## Question: Why does a void in a lined wire add more resistance than its own length accounts for?

My wire has an Al core with a TiN strip above it and another below it. A thin resistive AlN interlayer separates each strip from the core. A void has removed the core over its full cross-section along a length $L_v$, and the TiN carries the current past the gap.

I took the liner resistance over $L_v$ and subtracted the resistance that this stretch had before. A colleague says that I must replace $L_v$ by $L_v+2\lambda$, with a length $\lambda$ that depends on the interlayer. Where does $2\lambda$ come from, and how much does it change the answer for a void of 500 nm?

## Answer

Your colleague is right. The core's share of the current has to cross the interlayer to get into the liner before the void, and cross it again to get back. Near both void edges the liner therefore carries more than its normal share, and this costs extra voltage. The problems below derive the correction and then put numbers to your wire.

**Premises and conventions.**

- The current is steady, and all conductors are ohmic with constant coefficients.
- The core has resistance $r_m$ per length. The two liner strips together have resistance $r_l$ per length.
- The interlayer has conductance $g$ per length of line between core and liner. It carries no current along the line.
- Across any section, the core has one potential $V_m$ and the liner has one potential $V_l$.
- The coordinate $x$ points along the total current $I>0$. The currents $I_m$ and $I_l$ are positive along $+x$.
- The void carries no current, and the liner is continuous across it.
- At both ends of the line a metal strap joins core and liner, so that $V_m=V_l$ there. Line resistance means the voltage between the straps divided by $I$.

---

### Problem 1: The transfer length

*Find the equation that governs the exchange of current between core and liner, and the length it contains.*

**Solution.** Ohm's law along each conductor gives

$$V_m'=-r_m I_m,\qquad V_l'=-r_l I_l .$$

The current that leaves the core per length is $g(V_m-V_l)$, and it enters the liner. With $u=V_m-V_l$,

$$I_m'=-g\,u,\qquad I_l'=+g\,u .$$

The sum $I_m+I_l=I$ is therefore constant. If the two potentials are equal along a stretch, then $r_mI_m=r_lI_l$, and the current divides in the fractions

$$f_m=\frac{r_l}{r_l+r_m},\qquad f_l=\frac{r_m}{r_l+r_m}.$$

Let $j$ be the liner current in excess of this division:

$$I_l=f_l I+j,\qquad I_m=f_m I-j .$$

Then $j'=g\,u$. Subtracting the two Ohm's laws gives

$$u'=r_lI_l-r_mI_m=(r_l f_l-r_m f_m)I+(r_l+r_m)\,j=(r_l+r_m)\,j,$$

because $r_lf_l=r_mf_m$. Differentiating $j'=gu$ once more yields

$$j''=\frac{j}{\lambda^2},\qquad \boxed{\lambda=\frac{1}{\sqrt{g\,(r_l+r_m)}}}.$$

A smaller interface conductance makes $\lambda$ longer.

---

### Problem 2: The line before the void

*Find the resistance of an intact line of length $L$ between its straps.*

**Solution.** The straps impose $u=0$ at both ends, hence $j'=0$ at both ends. Multiply $j''=j/\lambda^2$ by $j$ and integrate by parts over the line:

$$\Big[j\,j'\Big]_0^L-\int_0^L j'^2\,dx=\frac{1}{\lambda^2}\int_0^L j^2\,dx .$$

The bracket vanishes. The left side is then at most zero and the right side is at least zero, so $j=0$ everywhere. The liner carries $f_lI$ along the whole line, and the resistance is

$$R_0=r_pL,\qquad r_p=r_lf_l=\frac{r_l r_m}{r_l+r_m}.$$

This is the parallel resistance of core and liner. The interlayer does not enter, because no current crosses it.

---

### Problem 3: The core segment beside a void

*A core segment of length $a$ lies between a void edge and a strap. Find the voltage drop along the liner from the void edge to the strap.*

**Solution.** Take the segment downstream of the void and let $z$ be the distance from the void edge. The core ends at $z=0$ and no current leaves its end face, so $I_m(0)=0$. This means $j(0)=f_mI$. At the strap $u(a)=0$, which means $j'(a)=0$. The solution of $j''=j/\lambda^2$ with these two conditions is

$$j(z)=f_m I\,\frac{\cosh\big((a-z)/\lambda\big)}{\cosh(a/\lambda)} .$$

The liner is the conductor that continues across the void, so the drop is taken along it:

$$\int_0^a r_lI_l\,dz=r_lf_lI\,a+r_l\int_0^a j\,dz .$$

The integral of the hyperbolic cosine is $\lambda\sinh(a/\lambda)$. With the abbreviation

$$\kappa=r_lf_m=\frac{r_l^2}{r_l+r_m}$$

the drop becomes

$$\Delta V=I\left[r_p\,a+\kappa\lambda\tanh\frac{a}{\lambda}\right].$$

The first term is what the segment cost before the void formed. The second is the price of current transfer.

The voltage across the interlayer follows from $u=j'/g$. At the void edge,

$$u(0)=-\frac{f_mI}{g\lambda}\tanh\frac a\lambda=-r_l\lambda I\tanh\frac a\lambda ,$$

where $1/g=\lambda^2(r_l+r_m)$ was used. The negative sign says that the liner sits at the higher potential downstream of the void, so current flows from the liner back into the core.

*The upstream side.* Let $z$ now measure the distance upstream from the other void edge, and replace both potentials by their negatives. The four equations of Problem 1 keep their form, and so do the end conditions. An upstream segment of length $b$ therefore drops $I[r_pb+\kappa\lambda\tanh(b/\lambda)]$.

---

### Problem 4: The added resistance

*Put a void of length $L_v$ between core segments of lengths $a$ and $b$. Find the increase $\Delta R$ over the intact line, and its limit for a long line.*

**Solution.** Across the void the liner carries all of $I$, which contributes $r_lL_v$. The three parts are in series along the liner:

$$R=r_p(a+b)+r_lL_v+\kappa\lambda\left[\tanh\frac a\lambda+\tanh\frac b\lambda\right].$$

The intact line of the same total length had $R_0=r_p(a+b+L_v)$. In the difference the void itself leaves

$$r_l-r_p=r_l-\frac{r_lr_m}{r_l+r_m}=\frac{r_l^2}{r_l+r_m}=\kappa .$$

The same coefficient $\kappa$ thus multiplies the void length and the transfer terms:

$$\Delta R=\kappa\left[L_v+\lambda\tanh\frac a\lambda+\lambda\tanh\frac b\lambda\right].$$

When $a/\lambda$ and $b/\lambda$ tend to infinity, both hyperbolic tangents tend to 1, and

$$\boxed{\Delta R=\frac{r_l^2}{r_l+r_m}\,\big(L_v+2\lambda\big)}.$$

For finite segments, the identity $1-\tanh s=2/(e^{2s}+1)$ gives the part of each $\lambda$ that is missing.

Two limits show what the terms mean. For $g\to\infty$ the transfer length vanishes, and your original estimate $\kappa L_v$ remains. For $L_v\to0$ the increase tends to $2\kappa\lambda$, not to zero. A slit that cuts the whole core already forces the core's share of the current, $f_mI$, through the interlayer twice.

---

### Problem 5: The same result from the heat

*Check the transfer term by a power balance, and find where the extra heat appears.*

**Solution.** Take one long segment beside the void. Its solution is $j=f_mI\,e^{-z/\lambda}$ and $u=-r_l\lambda I\,e^{-z/\lambda}$. The heat produced per length in the two conductors is

$$r_l(f_lI+j)^2+r_m(f_mI-j)^2=r_pI^2+(r_l+r_m)\,j^2 .$$

The terms linear in $j$ cancel because $r_lf_l=r_mf_m$. The interlayer adds $g\,u^2$. From $u=j'/g=-j/(g\lambda)$,

$$g\,u^2=\frac{j^2}{g\lambda^2}=(r_l+r_m)\,j^2 .$$

The interlayer therefore produces as much heat per length as the redistribution of current adds in core and liner together. The excess over the intact line integrates to

$$2(r_l+r_m)f_m^2I^2\int_0^\infty e^{-2z/\lambda}\,dz=\frac{r_l^2}{r_l+r_m}\,\lambda\,I^2=\kappa\lambda I^2 .$$

This is the transfer term of one void edge, obtained without following the potential along the liner. Half of it is released in the interlayer.

---

### Problem 6: A void that moves or splits

*Keep the total void length fixed. How does $\Delta R$ change when the void drifts along the line, and when it splits in two?*

**Solution.** *Drift.* The sum $s=a+b$ stays fixed while $a-b$ changes. The addition theorems give

$$\tanh\frac a\lambda+\tanh\frac b\lambda=\frac{2\sinh(s/\lambda)}{\cosh(s/\lambda)+\cosh\big((a-b)/\lambda\big)} .$$

The right side is largest for $a=b$ and falls as the void approaches either strap. When the void reaches a strap, one segment has length zero and its transfer term is gone. In a long line the resistance increase then drops from $\kappa(L_v+2\lambda)$ to $\kappa(L_v+\lambda)$, although the void has kept its length.

*Splitting.* Let two voids of total length $L_v$ enclose a core island of length $d$. At both island edges the core current is zero, so $j=f_mI$ at $z=0$ and at $z=d$. The solution is symmetric about the middle of the island:

$$j(z)=f_mI\,\frac{\cosh\big((z-d/2)/\lambda\big)}{\cosh\big(d/(2\lambda)\big)},\qquad r_l\int_0^d j\,dz=2\kappa\lambda I\tanh\frac{d}{2\lambda}.$$

With long segments outside the pair, the increase is

$$\Delta R=\kappa\left[L_v+2\lambda+2\lambda\tanh\frac{d}{2\lambda}\right].$$

For $d\to0$ this returns to the single void. For $d/\lambda\to\infty$ it tends to $\kappa(L_v+4\lambda)$, the sum for two independent voids. A change of resistance by itself therefore does not prove that void volume has grown.

---

### Problem 7: From layers to line constants

*The core has width $w$ and height $h$. Each TiN strip has width $w$ and thickness $t$. The core resistivity is $\rho_m$, the liner resistivity is $\rho_l$, and each AlN interlayer has the resistance–area product $\rho_c$. Express $r_m$, $r_l$, $g$ and $\lambda$.*

**Solution.** The upper and lower strips are mirror images, so they have equal potentials at each $x$ and act as one conductor of cross-section $2wt$. The core touches the interlayers on its top and bottom faces, with a contact area $2w$ per length. Hence

$$r_m=\frac{\rho_m}{wh},\qquad r_l=\frac{\rho_l}{2wt},\qquad g=\frac{2w}{\rho_c}.$$

Inserting these into $\lambda$ gives

$$\lambda=\sqrt{\frac{\rho_c}{\rho_l/t+2\rho_m/h}} .$$

The width cancels. Narrowing the line at fixed layer thicknesses leaves $\lambda$ unchanged, while $\kappa$ grows as $1/w$. The correction therefore keeps its weight relative to the void length.

---

### Problem 8: The Al line with TiN and an AlN interlayer

*Find $\lambda$ and $\Delta R$ for a void of 500 nm. The core is 200 nm wide and 200 nm high, each TiN strip is 20 nm thick, and 2000 nm of core remain on each side of the void. The current is 0.1 mA.*

**Solution.** The electrical inputs are assumed parameters of a model line, so the numbers below belong to that model. They are

- an assumed core resistivity $\rho_m$ of 3 × 10⁻⁶ Ω cm,
- an assumed liner resistivity $\rho_l$ of 10⁻⁴ Ω cm,
- an assumed interlayer resistance–area product $\rho_c$ of 10⁻⁷ Ω cm².

*Line constants.* Problem 7 gives

- $r_m$ = 7.50 × 10⁻⁴ Ω/nm,
- $r_l$ = 0.125 Ω/nm,
- $\kappa$ = 0.124 Ω/nm.

*Transfer length.* The result is $\lambda$ = 446 nm. The two void edges together add $2\lambda$ = 892 nm to the effective length, which is more than the void itself.

*Added resistance.* The void length alone gives $\kappa L_v$ = 62.1 Ω. With current transfer the long-line result is

$\Delta R$ = 173 Ω.

Before the void formed, the whole line between its straps had 3.35 Ω.

*Is the line long enough?* With the finite segments of this line, Problem 4 gives a value that is lower by 0.0281 Ω. The boxed formula may be used here.

The long-line and finite-segment curves rise together from near the constant level $\kappa L_v$ and separate only at large $\rho_c$, where $\lambda$ is no longer short compared with the remaining core segments. They show $\Delta R$ against the interlayer's resistance–area product for a void of 500 nm with 2000 nm of core on each side, with the layer dimensions and the resistivities $\rho_m$ and $\rho_l$ held at the values above. At the marked $\rho_c$ of the model line the two curves still coincide, well above the estimate from the void length alone.

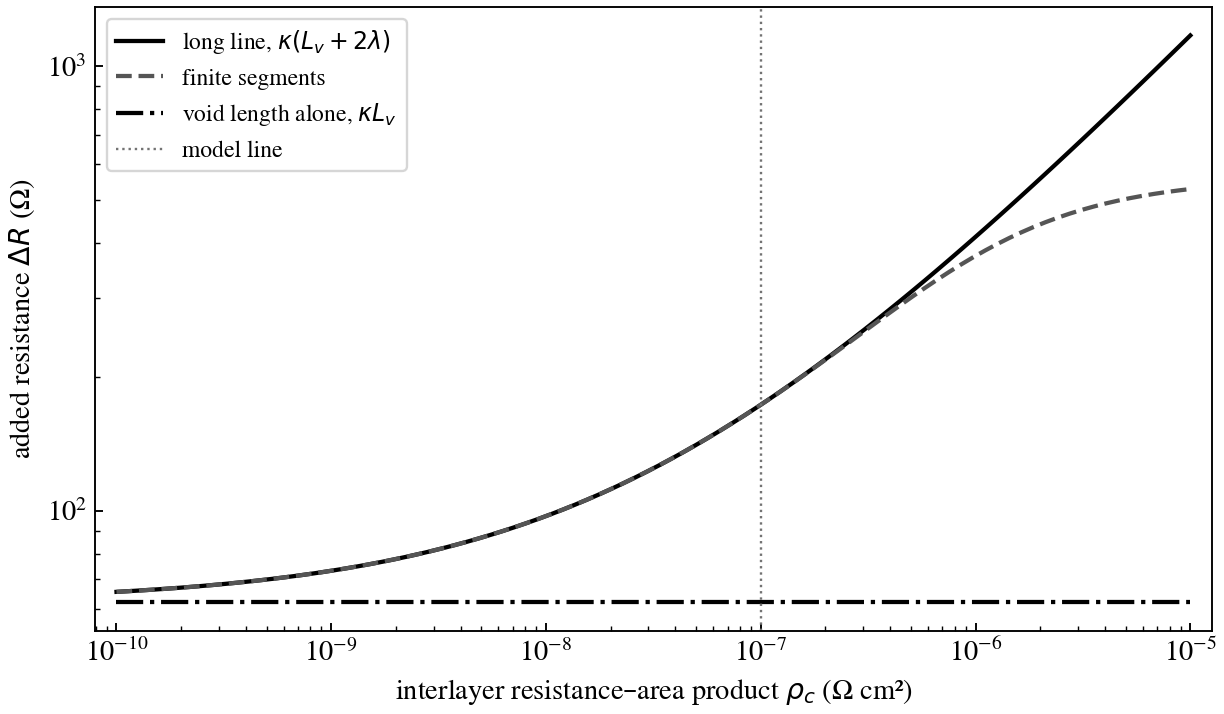

*Other void lengths.* The long-line formula gives the following values for the same layers.

| Void length (nm) | $\kappa L_v$ (Ω) | $\Delta R$ (Ω) | Share of $\Delta R$ from transfer (%) |
|---|---|---|---|
| 50 | 6.21 | 117 | 94.7 |
| 500 | 62.1 | 173 | 64.1 |
| 2000 | 249 | 359 | 30.8 |

The transfer part is the same number of ohms in every row, so its share falls as the void grows.

*Reading a void length from a resistance.* If you divide $\Delta R$ by $\kappa$ and call the result the void length, you get 1390 nm for a void of 500 nm. Subtract $2\lambda$ to recover the true length.

*Load on the interlayer.* At the given current, the voltage across the AlN at each void edge has the magnitude $r_l\lambda I$ = 5.57 mV. By Problem 5, the interlayers on both sides of the void together release $\kappa\lambda I^2$ = 554 nW.

So for your wire the estimate $\kappa L_v$ misses more than half of the added resistance in this model. The missing part is $2\kappa\lambda$, one $\kappa\lambda$ for each passage of the core's share of the current through the AlN.